# Estimating how many particles go where

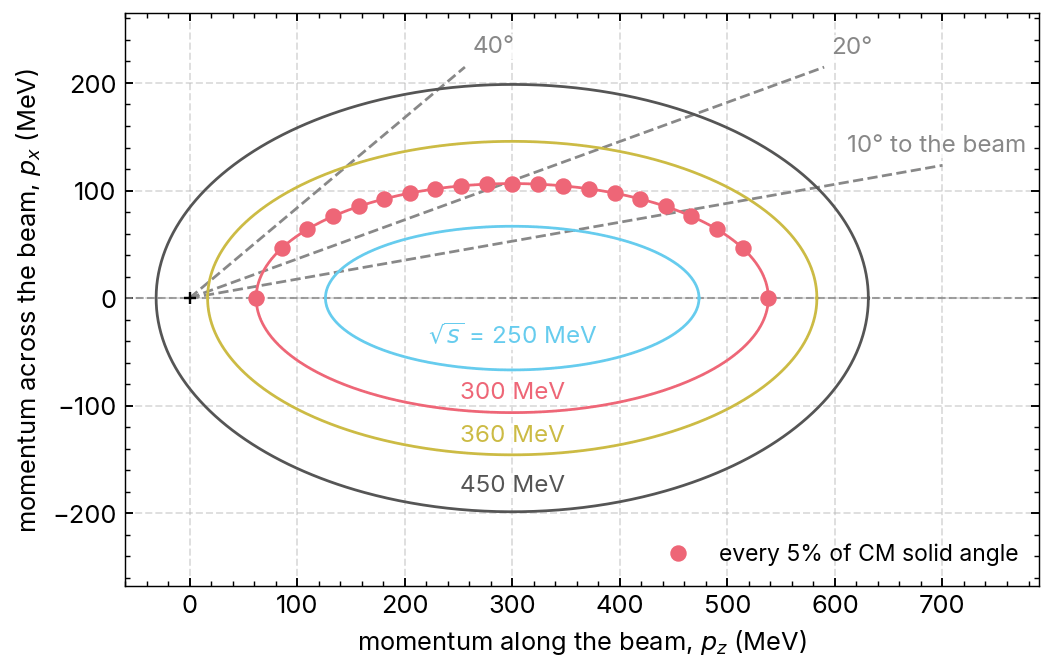

An electron and a positron annihilate into two muons, and the pair carries a total momentum of 600 MeV along the beam (units with $c=1$). Each closed curve shows the momenta that energy and momentum conservation allow one of the muons, for a given centre-of-mass (CM) energy $\sqrt s$. An arrow from the black cross to a point on the curve gives the muon's direction in the laboratory.

The red dots divide the full range of CM directions into twenty equal shares of solid angle. Follow them from one tip of the ellipse to the other. Along the curve their spacing varies, but drop each one vertically onto the $p_z$ axis and the steps are all equal.

The reason is short. Let $\theta$ be the muon's CM angle to the beam. A band of directions has solid angle $2\pi\,|\Delta(\cos\theta)|$, while the boost to the laboratory gives

$$p_z = \text{constant} + \gamma\,p_f\cos\theta ,$$

where $p_f$ is the muon's CM momentum and $\gamma$ is the Lorentz factor of the boost. Equal solid angles therefore become equal lengths in $p_z$. If all CM directions are equally likely,

$$\text{fraction of muons}=\frac{\text{length of the selected part in } p_z}{\text{full length of the ellipse in } p_z}.$$

This turns the drawing into a counting device, even for the ellipses without dots. **What fraction of the muons travels backward in the laboratory when $\sqrt s=450$ MeV?** Backward means $p_z<0$, so look at the part of the dark grey ellipse to the left of the cross. It reaches about 30 MeV beyond zero, and the whole ellipse is about 660 MeV long:

$$\frac{30}{660}\approx 0.05 .$$

About one muon in twenty goes backward. For the three smaller ellipses the answer is zero, since each lies wholly to the right of the cross.

The assumption of equally likely directions deserves a check. In lowest-order quantum electrodynamics, muons somewhat prefer CM directions near the beam line, forward and backward alike. The backward fraction is then a little larger than our estimate.

**Now estimate a fraction yourself.** How many muons with $\sqrt s=300$ MeV fly within 10° of the beam? Start at the right-hand tip of the red ellipse and count steps of 5% until the 10° line cuts the curve. The line also cuts off a sliver at the left-hand tip, but that adds well under 1%.

Compare your result with the share of all laboratory directions that this cone covers, $(1-\cos 10^\circ)/2\approx 0.8\%$. Their ratio tells you how many times more muons a small detector in the cone receives, on average, than it would if the muons were spread evenly over the laboratory sphere.